# Fastest bead-up wavelength of a copper nanowire

A bare wire with a circular cross-section can lower its surface energy by breaking up into beads. When atoms move by surface diffusion, one wavelength of the radius ripple grows faster than all others. For a wire of radius $R$ the result is

$$\lambda_f = 2\sqrt2\,\pi R,\qquad \tau_f=\frac{4R^4}{B},$$

where $\tau_f$ is the time in which the amplitude of the fastest ripple grows by a factor $e$, and $B$ is a material coefficient defined in step 2.

## Premises and conventions

1. The wire is a solid, infinitely long cylinder. It is free: no liner, barrier or cap touches it.
2. The surface energy per area $\gamma$ and the surface diffusivity $D_s$ are constants, the same for every surface orientation and direction.
3. Atoms move along the surface alone. Evaporation, deposition and bulk diffusion are left out, as are elastic strain energy and electric current.
4. The temperature $T$ is uniform and constant.
5. The ripple is small: its amplitude is small compared with $R$ and its slopes are small compared with 1. Terms of second order in the amplitude are dropped from the equation of motion.

Cylindrical coordinates $(r,\theta,z)$ have $z$ along the wire. The surface is $r(\theta,z,t)=R+u(\theta,z,t)$. Subscripts $\theta$, $z$ and $t$ on $r$ and $u$ denote partial derivatives. The curvature $\kappa$ is the sum of the two principal curvatures, counted positive where the solid is convex, so the smooth cylinder has $\kappa=1/R$. The normal velocity $v_n$ is positive where the solid advances outward.

## Step 1: From surface area to chemical potential

The area and volume of the wire are

$$A=\iint L\,d\theta\,dz,\qquad L=\sqrt{r^2(1+r_z^2)+r_\theta^2},\qquad V=\iint \tfrac12 r^2\,d\theta\,dz .$$

Add a small, localised bump $\delta r$. Integration by parts gives no boundary terms, because the bump vanishes away from its location. Hence

$$\delta A=\iint\left[\frac{\partial L}{\partial r}-\frac{\partial}{\partial z}\frac{\partial L}{\partial r_z}-\frac{\partial}{\partial\theta}\frac{\partial L}{\partial r_\theta}\right]\delta r\,d\theta\,dz,\qquad \delta V=\iint r\,\delta r\,d\theta\,dz .$$

The area gained per volume added at a point is the curvature there:

$$\kappa=\frac1r\left[\frac{\partial L}{\partial r}-\frac{\partial}{\partial z}\frac{\partial L}{\partial r_z}-\frac{\partial}{\partial\theta}\frac{\partial L}{\partial r_\theta}\right].$$

For the smooth cylinder $L=r$, and the formula returns $\kappa=1/R$, in agreement with the convention.

One atom adds the atomic volume $\Omega$ and therefore the surface energy $\gamma\Omega\kappa$. Measured from its value at a flat surface, the chemical potential is

$$\mu=\gamma\,\Omega\,\kappa .$$

## Step 2: From chemical potential to surface motion

Let $\nu$ be the number of mobile surface atoms per area, taken as constant. The Nernst–Einstein relation gives an atom the mobility $D_s/(k_BT)$, and the driving force on it is $-\nabla_s\mu$, where $\nabla_s$ is the gradient along the surface. The flux, in atoms per length and time, is

$$\mathbf J=-\frac{D_s\nu}{k_BT}\nabla_s\mu .$$

Where more atoms arrive than leave, the surface advances by $\Omega$ per atom and area. Conservation of atoms therefore reads

$$v_n=-\Omega\,\nabla_s\!\cdot\mathbf J .$$

Inserting the flux and $\mu=\gamma\Omega\kappa$ gives

$$v_n=B\,\nabla_s^2\kappa,\qquad B=\frac{D_s\,\nu\,\gamma\,\Omega^2}{k_BT}.$$

The unit of $B$ is length to the fourth power per time.

## Step 3: Linearise the curvature

For small slopes,

$$L=r\sqrt{1+r_z^2+\frac{r_\theta^2}{r^2}}= r+\frac{r\,r_z^2}{2}+\frac{r_\theta^2}{2r}+\dots,$$

where the omitted terms are of fourth order in the slopes. To first order in $u$ the three derivatives are

$$\frac{\partial L}{\partial r}=1,\qquad \frac{\partial L}{\partial r_z}=R\,u_z,\qquad \frac{\partial L}{\partial r_\theta}=\frac{u_\theta}{R}.$$

With $1/r=1/R-u/R^2$ to the same order, the curvature becomes

$$\kappa=\frac1R-\frac{u}{R^2}-u_{zz}-\frac{u_{\theta\theta}}{R^2}.$$

The term $-u/R^2$ lowers the curvature where the wire is thick. The term $-u_{zz}$ raises it at a crest along the wire. For axisymmetric ripples, their competition decides between growth and decay.

## Step 4: Linearise the equation of motion

The normal velocity is $v_n=r_t/\sqrt{1+r_z^2+r_\theta^2/r^2}$, which equals $u_t$ to first order.

The constant part $1/R$ of the curvature has no surface gradient. The remaining part is already of first order, so the surface Laplacian acting on it can be taken on the smooth cylinder:

$$\nabla_s^2=\frac{\partial^2}{\partial z^2}+\frac1{R^2}\frac{\partial^2}{\partial\theta^2}.$$

The linear equation of motion is therefore

$$u_t=-B\left(\frac{\partial^2}{\partial z^2}+\frac1{R^2}\frac{\partial^2}{\partial\theta^2}\right)\left(\frac{u}{R^2}+u_{zz}+\frac{u_{\theta\theta}}{R^2}\right).$$

## Step 5: Growth rate of every ripple

The coefficients of this equation are constants, so Fourier components evolve independently. Take

$$u=\varepsilon\,e^{\sigma t}\cos(n\theta)\cos(kz),\qquad n=0,1,2,\dots$$

Each pair of $z$-derivatives gives $-k^2$ and each pair of $\theta$-derivatives gives $-n^2$. The result is

$$\sigma_n(k)=-B\left(k^2+\frac{n^2}{R^2}\right)\left(k^2+\frac{n^2-1}{R^2}\right).$$

For $n\ge1$ neither bracket is negative, so $\sigma_n\le0$. Ripples that vary around the circumference do not grow. Growth is left to the axisymmetric ripples, $n=0$:

$$\sigma(k)=B\,k^2\left(\frac1{R^2}-k^2\right).$$

This rate is positive for $0<kR<1$, that is, for wavelengths $\lambda=2\pi/k$ longer than the circumference $2\pi R$. In that range the curvature at a crest is below average, so atoms flow from the necks to the crests and the necks thin further.

## Step 6: Check the threshold by surface energy

The limit $\lambda=2\pi R$ also follows from area alone, without any kinetics. Consider $r=\bar R+\varepsilon\cos kz$. The volume per length is $\pi(\bar R^2+\varepsilon^2/2)$. Keeping it at $\pi R^2$ requires

$$\bar R=R-\frac{\varepsilon^2}{4R}$$

to second order. The area per length, averaged over one wavelength, is then

$$2\pi\left(\bar R+\frac{R k^2\varepsilon^2}{4}\right)=2\pi R+\frac{\pi\varepsilon^2}{2R}\left(k^2R^2-1\right).$$

The ripple lowers the area when $kR<1$, which is the condition for $\sigma>0$. Energy fixes which ripples can grow; the transport law fixes which of them grows fastest.

## Step 7: Find the fastest wavelength

Set $q=(kR)^2$. The growth rate becomes

$$\sigma=\frac{B}{R^4}\,q(1-q)=\frac{B}{R^4}\left[\frac14-\left(q-\frac12\right)^2\right].$$

The square is never negative, so the largest rate occurs at $q=1/2$. There

$$k_f=\frac1{\sqrt2\,R},\qquad \lambda_f=\frac{2\pi}{k_f}=2\sqrt2\,\pi R,\qquad \sigma_f=\frac{B}{4R^4}.$$

The growth time is the reciprocal of the rate:

$$\boxed{\lambda_f=2\sqrt2\,\pi R,\qquad \tau_f=\frac1{\sigma_f}=\frac{4R^4}{B}}$$

Three consequences follow.

- **The wavelength is set by geometry.** Neither $\gamma$, $D_s$ nor $T$ appears in $\lambda_f$. It is $\sqrt2$ times the threshold wavelength.
- **The time depends steeply on radius.** At equal $B$, halving the radius shortens $\tau_f$ by a factor of 16.
- **The time depends on transport.** Since $\tau_f\propto T/(D_s\nu\gamma)$ at fixed $R$ and $\Omega$, a tenfold lower surface diffusivity makes it tenfold longer.

## Step 8: How strongly the fastest ripple is selected

Let two axisymmetric ripples start with equal amplitudes, one with the fastest wavelength and one with a different $q$. The completed square in step 7 gives their amplitude ratio at time $t$:

$$\frac{\varepsilon_q(t)}{\varepsilon_f(t)}=\exp\!\left[-4\left(q-\frac12\right)^2\frac{t}{\tau_f}\right].$$

The fastest ripple therefore gains on every other one as long as the linear equation applies. A ripple of wavelength $2\lambda_f$ has $q=1/8$. Its rate is $7/16$ of $\sigma_f$, so its growth time is $16\tau_f/7$.

How sharply does the growth rate single out the fastest wavelength? The plot shows $\sigma/\sigma_f$ for axisymmetric ripples against $\lambda/\lambda_f$ at fixed $R$ and $B$; in these scaled variables the curve is the same for every choice of the two. The rate drops steeply from its maximum to zero at the threshold on the short side, but falls off slowly on the long side, where a ripple of wavelength $2\lambda_f$ still has $7/16$ of the largest rate.

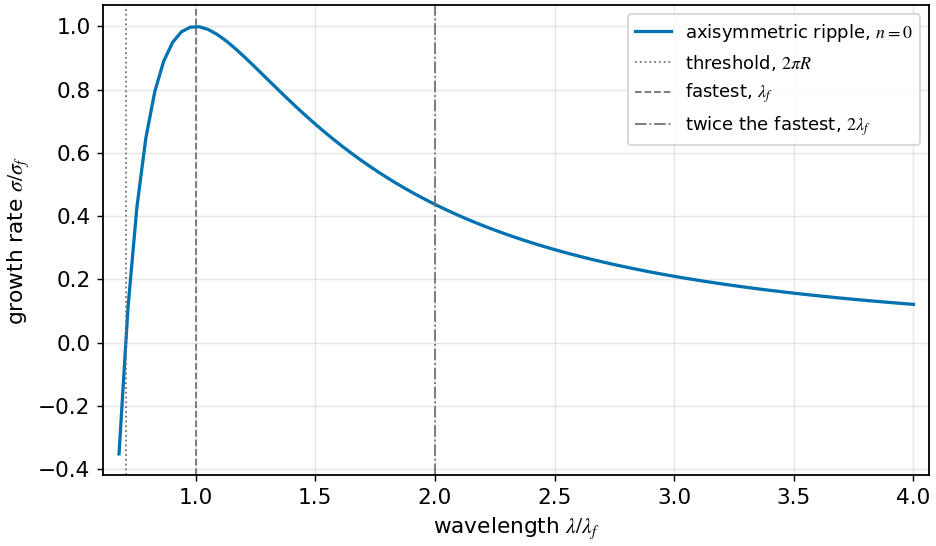

## Step 9: Bead size from volume conservation

The linear equation does not describe pinch-off. A bead size follows from an added premise: all the metal in one fastest wavelength gathers into one sphere of radius $a$. Then

$$\frac{4\pi a^3}{3}=\pi R^2\lambda_f\quad\Longrightarrow\quad a=\left(\frac{3\pi}{\sqrt2}\right)^{1/3}R .$$

This gives $a/R=$ 1.88. The sphere has 0.797 times the area of the cylinder segment from which it forms, so the change lowers the surface energy. Its diameter is smaller than $\lambda_f$, so neighbouring beads centred one wavelength apart do not touch, and the conducting path is open.

## Numerical illustration: a wire of radius 25 nm at 400 °C

Model the copper nanowire as an isotropic solid that meets the premises above. The radius is $R=$ 25 nm and the temperature is 400 °C, or 673.15 K. The material parameters are assumed round values:

| Assumed parameter | Value |
|---|---|
| Surface energy $\gamma$ | 1.5 J/m² |
| Surface diffusivity $D_s$ | 10⁻¹¹ m²/s |
| Mobile surface atoms per area $\nu$ | 15 nm⁻² |
| Atomic volume $\Omega$ | 0.012 nm³ |

The transport coefficient is

$$B=\frac{D_s\nu\gamma\Omega^2}{k_BT},$$

which evaluates to 3.49 × 10⁶ nm⁴/s. The wavelengths and growth times are:

| Ripple | Wavelength (nm) | Growth time (s) |
|---|---|---|
| Threshold, $2\pi R$ | 157 | no growth |
| Fastest, $\lambda_f$ | 222 | 0.448 |
| Twice the fastest, $2\lambda_f$ | 444 | 1.02 |

Now assume that the ripples at $\lambda_f$ and $2\lambda_f$ both start with an amplitude of 0.2 nm. After three growth times, $3\tau_f=$ 1.34 s, the fastest ripple has reached 4.02 nm. This is 0.161 of the radius, and the largest slope is $k_f\varepsilon=$ 0.114. The ripple at $2\lambda_f$ then has 0.185 times the amplitude of the fastest one.

If each fastest wavelength gathers into one sphere, the bead radius is 47.0 nm and the gap between neighbouring beads is 128 nm.

The lengths $\lambda_f$, $a$ and the gap follow from the radius and the stated premises. The growth times also rest on the assumed material parameters, so they are results of the model and not measured properties of copper. For this model wire, the fastest bead-up wavelength is **222 nm** and the shortest growth time is **0.448 s**.